\section*{Two-to-one Curie--Weiss slope ratio at a second-order ferroelectric transition}

\subsection*{Premises and conventions}

A homogeneous uniaxial ferroelectric has polarization $P$ along a fixed axis and is subject to a macroscopic electric field $E$ along the same axis. The stress is held constant. SI units are used. The free energy per unit volume is
\begin{equation}
G(P;T,E)=G_0(T)+\frac{a}{2}(T-T_0)P^2+\frac{b}{4}P^4-EP ,
\label{eq:G}
\end{equation}
where $a>0$, $b>0$ and $T_0>0$ do not depend on temperature, and $G_0$ is twice continuously differentiable. At given $T$ and $E$, equilibrium is the minimum of $G$ with respect to $P$. Fluctuations and spatial variations of $P$ are left out of the model.

The spontaneous polarization $P_s\ge 0$ is the magnitude of the equilibrium polarization at $E=0$. The isothermal susceptibility and its inverse are
\begin{equation}
X=\left(\frac{\partial P}{\partial E}\right)_{T}\Bigg|_{E=0},
\qquad
\kappa=\frac{1}{X} .
\label{eq:defX}
\end{equation}
Thus $X$ has the unit C/(V\,m), and the dimensionless susceptibility is $\chi=X/\varepsilon_0$. Below $T_0$ the derivative is taken at fixed domain state: $P$ stays on the branch that passes through one of the two zero-field minima, and no domain reverses. The distance from the transition is written $t=|T-T_0|$, with $0<t<T_0$ on the low-temperature side.

\subsection*{Statement}

\textbf{(i) Spontaneous polarization.} $P_s=0$ for $T\ge T_0$, and
\begin{equation}
P_s^2=\frac{a(T_0-T)}{b}\qquad (T<T_0).
\label{eq:Ps}
\end{equation}

\textbf{(ii) Inverse susceptibility.}
\begin{equation}
\kappa=\left\{
\begin{array}{ll}
a(T-T_0), & T>T_0,\\[2pt]
2a(T_0-T), & T<T_0 .
\end{array}\right.
\label{eq:kappa}
\end{equation}
Both lines reach zero at $T_0$. Their slopes are $+a$ above and $-2a$ below, so that
\begin{equation}
\frac{(d\kappa/dT)_{T<T_0}}{(d\kappa/dT)_{T>T_0}}=-2,
\qquad
\frac{X(T_0+t)}{X(T_0-t)}=2 .
\label{eq:ratio}
\end{equation}

\textbf{(iii) Order of the transition.} At $E=0$ the entropy is continuous at $T_0$, and the heat capacity per unit volume is larger on the low-temperature side by
\begin{equation}
\Delta C=\frac{a^2T_0}{2b}.
\label{eq:dC}
\end{equation}

\textbf{(iv) Finite probe field.} Let $\bar X=[P(E)-P(-E)]/(2E)$ be the central difference on one branch, and let $u=bE^2/(at)^3$. At fixed $t$ and for $E\to 0$,
\begin{equation}
\frac{\bar X(T_0+t)}{\bar X(T_0-t)}=2\left[1-2u+O(u^2)\right].
\label{eq:finite}
\end{equation}

\textbf{(v) Adiabatic response.} Let $C_P>0$ be the heat capacity per unit volume at constant polarization. If the derivative in (\ref{eq:defX}) is taken at constant entropy instead of constant temperature, the ratio of the slopes at $T_0$ becomes
\begin{equation}
r_S=-2\left(1+\frac{\Delta C}{C_P(T_0)}\right).
\label{eq:rS}
\end{equation}

\textbf{(vi) Role of the quartic term.} If $bP^4/4$ is replaced by $b_mP^{2m}/(2m)$ with integer $m\ge 2$ and constant $b_m>0$, the isothermal slope ratio is $-(2m-2)$. The value $-2$ belongs to $m=2$.

\subsection*{Proof of (i): the zero-field minimum}

The first two derivatives of (\ref{eq:G}) are
\begin{equation}
\frac{\partial G}{\partial P}=a(T-T_0)P+bP^3-E,
\qquad
\frac{\partial^2 G}{\partial P^2}=a(T-T_0)+3bP^2 .
\label{eq:derivs}
\end{equation}

Let $E=0$ and $T\ge T_0$. Both polarization terms in (\ref{eq:G}) are then non-negative, and the quartic one vanishes at $P=0$ and nowhere else. Hence $P=0$ is the unique minimum.

Let $E=0$ and $T<T_0$, and put $A=a(T_0-T)>0$. Completing the square gives
\begin{equation}
G-G_0=-\frac{A}{2}P^2+\frac{b}{4}P^4
=\frac{b}{4}\left(P^2-\frac{A}{b}\right)^2-\frac{A^2}{4b}.
\label{eq:square}
\end{equation}
The squared term is smallest when it vanishes, which happens at $P^2=A/b$. The minima are therefore $P=\pm P_s$ with $P_s$ from (\ref{eq:Ps}). The point $P=0$ lies higher by $A^2/(4b)$.

\subsection*{Proof of (ii): the two slopes}

A minimum satisfies $\partial G/\partial P=0$, which by (\ref{eq:derivs}) is the equation of state
\begin{equation}
E=a(T-T_0)P+bP^3 .
\label{eq:state}
\end{equation}
Where $\partial^2G/\partial P^2\neq 0$, the implicit function theorem gives a differentiable branch $P(E)$. Differentiating (\ref{eq:state}) with respect to $E$ at fixed $T$ along this branch yields
\begin{equation}
1=\left[a(T-T_0)+3bP^2\right]\frac{\partial P}{\partial E},
\label{eq:implicit}
\end{equation}
and therefore, at $E=0$,
\begin{equation}
\kappa=a(T-T_0)+3bP_s^2 .
\label{eq:kappagen}
\end{equation}

Above $T_0$, $P_s=0$ and $\kappa=a(T-T_0)>0$. Below $T_0$, equation (\ref{eq:Ps}) gives $bP_s^2=a(T_0-T)$, and
\begin{equation}
\kappa=-a(T_0-T)+3a(T_0-T)=2a(T_0-T)>0 .
\label{eq:below}
\end{equation}
Since $\kappa$ is nonzero on both sides, the use of the implicit function theorem is justified there. The sign of $P_s$ does not enter, so both domain states have the same susceptibility.

Equation (\ref{eq:below}) shows the origin of the factor 2. The quadratic term contributes $-a(T_0-T)$ to the curvature of $G$, and the quartic term, evaluated at the displaced minimum, contributes three times that magnitude with the opposite sign.

Differentiating the two lines of (\ref{eq:kappa}) with respect to $T$ gives $a$ and $-2a$, whose quotient is $-2$. At equal distances $t$ the inverse susceptibilities are $at$ above and $2at$ below, so the susceptibilities have the ratio 2. This proves (\ref{eq:ratio}).

At $T=T_0$ itself, (\ref{eq:state}) reduces to $E=bP^3$. Then $P/E=b^{-1/3}E^{-2/3}$ for $E>0$, which diverges as $E\to 0$, in agreement with $\kappa\to 0$ from both sides.

\subsection*{Proof of (iii): continuity of the entropy}

By (\ref{eq:square}), the equilibrium free energy at $E=0$ is $G_0(T)$ for $T\ge T_0$ and
\begin{equation}
G_{\mathrm{eq}}(T)=G_0(T)-\frac{a^2(T_0-T)^2}{4b}\qquad (T<T_0).
\label{eq:Geq}
\end{equation}
The entropy per unit volume, $S=-dG_{\mathrm{eq}}/dT$, is $-G_0'(T)$ above $T_0$ and
\begin{equation}
S=-G_0'(T)-\frac{a^2(T_0-T)}{2b}\qquad (T<T_0).
\label{eq:S}
\end{equation}
The additional term vanishes at $T_0$, so $S$ is continuous and the latent heat is zero. The heat capacity $T\,dS/dT$ contains the additional term $a^2T/(2b)$ below $T_0$ and no such term above. At $T_0$ this is the step (\ref{eq:dC}). A continuous first derivative of $G_{\mathrm{eq}}$ with a discontinuous second derivative defines a second-order transition.

\subsection*{Proof of (iv): finite probe field}

Define $A=at$, the polarization scale $P_1=\sqrt{A/b}$ and the reduced field $e=E/(AP_1)$. Then $e^2=bE^2/A^3=u$.

Below $T_0$, $P_1=P_s$. Inserting $P=P_s(1+y)$ into (\ref{eq:state}) gives
\begin{equation}
e=(1+y)^3-(1+y)=2y+3y^2+y^3 .
\label{eq:y}
\end{equation}
With $y=y_1e+y_2e^2+y_3e^3+\dots$, comparison of powers of $e$ gives
\begin{equation}
2y_1=1,\qquad 2y_2+3y_1^2=0,\qquad 2y_3+6y_1y_2+y_1^3=0,
\label{eq:orders}
\end{equation}
hence $y_1=1/2$, $y_2=-3/8$ and $y_3=1/2$. The even powers cancel in the central difference, which leaves
\begin{equation}
\bar X(T_0-t)=\frac{P_s}{E}\left[\frac{e}{2}+\frac{e^3}{2}+O(e^5)\right]
=\frac{1}{2at}\left[1+u+O(u^2)\right].
\label{eq:Xbelow}
\end{equation}

Above $T_0$, inserting $P=P_1z$ gives $e=z+z^3$, whose small solution is $z=e-e^3+O(e^5)$. Therefore
\begin{equation}
\bar X(T_0+t)=\frac{1}{at}\left[1-u+O(u^2)\right].
\label{eq:Xabove}
\end{equation}
The quotient of (\ref{eq:Xabove}) and (\ref{eq:Xbelow}) is (\ref{eq:finite}). Because $u$ grows as $t^{-3}$ at fixed $E$, the field must be reduced as $t^{3/2}$ to keep $u$ constant on approach to $T_0$.

\subsection*{Proof of (v): constant entropy}

At fixed polarization, (\ref{eq:G}) gives the entropy
\begin{equation}
S(T,P)=-\left(\frac{\partial G}{\partial T}\right)_{P,E}=-G_0'(T)-\frac{a}{2}P^2,
\qquad
C_P=T\left(\frac{\partial S}{\partial T}\right)_P=-TG_0''(T).
\label{eq:STP}
\end{equation}
Setting $dS=0$ yields
\begin{equation}
\left(\frac{\partial T}{\partial P}\right)_S
=-\frac{(\partial S/\partial P)_T}{(\partial S/\partial T)_P}
=\frac{aPT}{C_P}.
\label{eq:dTdP}
\end{equation}
From (\ref{eq:state}), $(\partial E/\partial T)_P=aP$. The chain rule then gives
\begin{equation}
\left(\frac{\partial E}{\partial P}\right)_S
=\left(\frac{\partial E}{\partial P}\right)_T+\left(\frac{\partial E}{\partial T}\right)_P\left(\frac{\partial T}{\partial P}\right)_S
=\left(\frac{\partial E}{\partial P}\right)_T+\frac{a^2P^2T}{C_P}.
\label{eq:adiab}
\end{equation}
Above $T_0$ the last term vanishes at $E=0$ because $P=0$, and the slope remains $a$. Below $T_0$, inserting (\ref{eq:Ps}) and (\ref{eq:below}) gives
\begin{equation}
\kappa_S=a(T_0-T)\left(2+\frac{a^2T}{bC_P}\right).
\label{eq:kappaS}
\end{equation}
Dividing by $T-T_0$ and letting $T\to T_0$ from below gives the slope $-a\,[2+a^2T_0/(bC_P)]$. Division by $a$ and use of (\ref{eq:dC}) give (\ref{eq:rS}).

\subsection*{Proof of (vi): other stabilizing powers}

For $T>T_0$ the zero-field minimum is $P=0$, and the curvature there is $a(T-T_0)$, since $2m\ge 4$. For $T<T_0$ and $P>0$, the derivative of the modified free energy at $E=0$ is $P(-A+b_mP^{2m-2})$ with $A=a(T_0-T)$. It changes from negative to positive at $b_mP_s^{2m-2}=A$, which is thus the minimum for $P>0$. The curvature at this point is
\begin{equation}
\kappa=-A+(2m-1)b_mP_s^{2m-2}=(2m-2)\,a(T_0-T).
\label{eq:general}
\end{equation}
Its slope is $-(2m-2)a$, which proves (vi).

\subsection*{Numerical illustration}

A model crystal stands in for LiTaO$_3$ near 890 K. Its parameters are assumed: $T_0=$ 890 K, $a=$ 10⁶ V\,m/(C\,K), $b=$ 2 × 10⁹ V\,m$^5$/C$^3$ and $C_P(T_0)=$ 3 × 10⁶ J/(m$^3$\,K). The results are those of the model, not of the material. Equations (\ref{eq:Ps}) and (\ref{eq:kappa}), with $\chi=1/(\varepsilon_0\kappa)$, give the following values at distances of 10 K and 20 K from the transition.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $P_s$ (C/m$^2$) & $\kappa$ (V\,m/C) & $\chi$ \\
\hline
870 & 0.100 & 4.00 × 10⁷ & 2820 \\
880 & 0.0707 & 2.00 × 10⁷ & 5650 \\
900 & 0 & 1.00 × 10⁷ & 1.13 × 10⁴ \\
910 & 0 & 2.00 × 10⁷ & 5650 \\
\end{tabular}
\end{center}

The slope of $\kappa$ is −2.00 × 10⁶ V\,m/(C\,K) below $T_0$ and 10⁶ V\,m/(C\,K) above it.

How does the inverse susceptibility grow with distance from the transition on its two sides? The plot shows the isothermal, zero-field $\kappa$ from (\ref{eq:kappa}) against $t=|T-T_0|$, with $a=$ 10⁶ V\,m/(C\,K) held fixed. Both straight lines start from zero at $t=0$, and at every other distance the line for $T<T_0$ lies twice as high as the line for $T>T_0$.

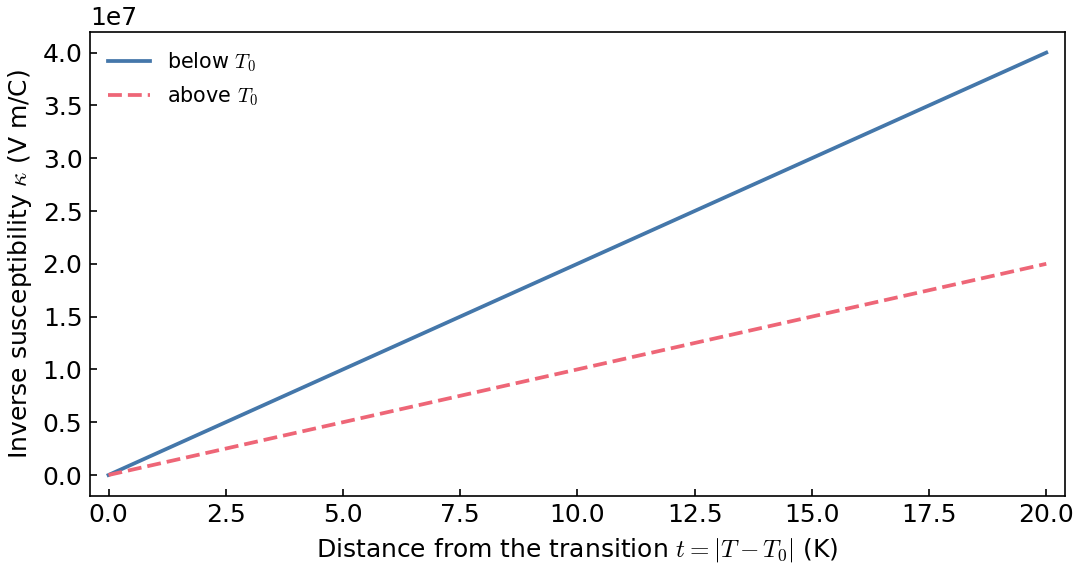

The same ratio follows from numerical solutions of the equation of state (\ref{eq:state}) at probe fields of plus and minus 10000 V/m. Below $T_0$, the solutions used satisfy $P>P_s/\sqrt{3}$, where $\partial^2G/\partial P^2=3bP^2-bP_s^2>0$, so they lie on the locally stable branch. The central differences at the four temperatures give a slope ratio of −2.00. At a distance of 10 K the field parameter is $u=$ 2.00 × 10⁻⁴.

The heat-capacity step (\ref{eq:dC}) is 2.22 × 10⁵ J/(m$^3$\,K). With the assumed $C_P$, equation (\ref{eq:rS}) gives an adiabatic slope ratio of −2.15, compared with the isothermal value $-2$.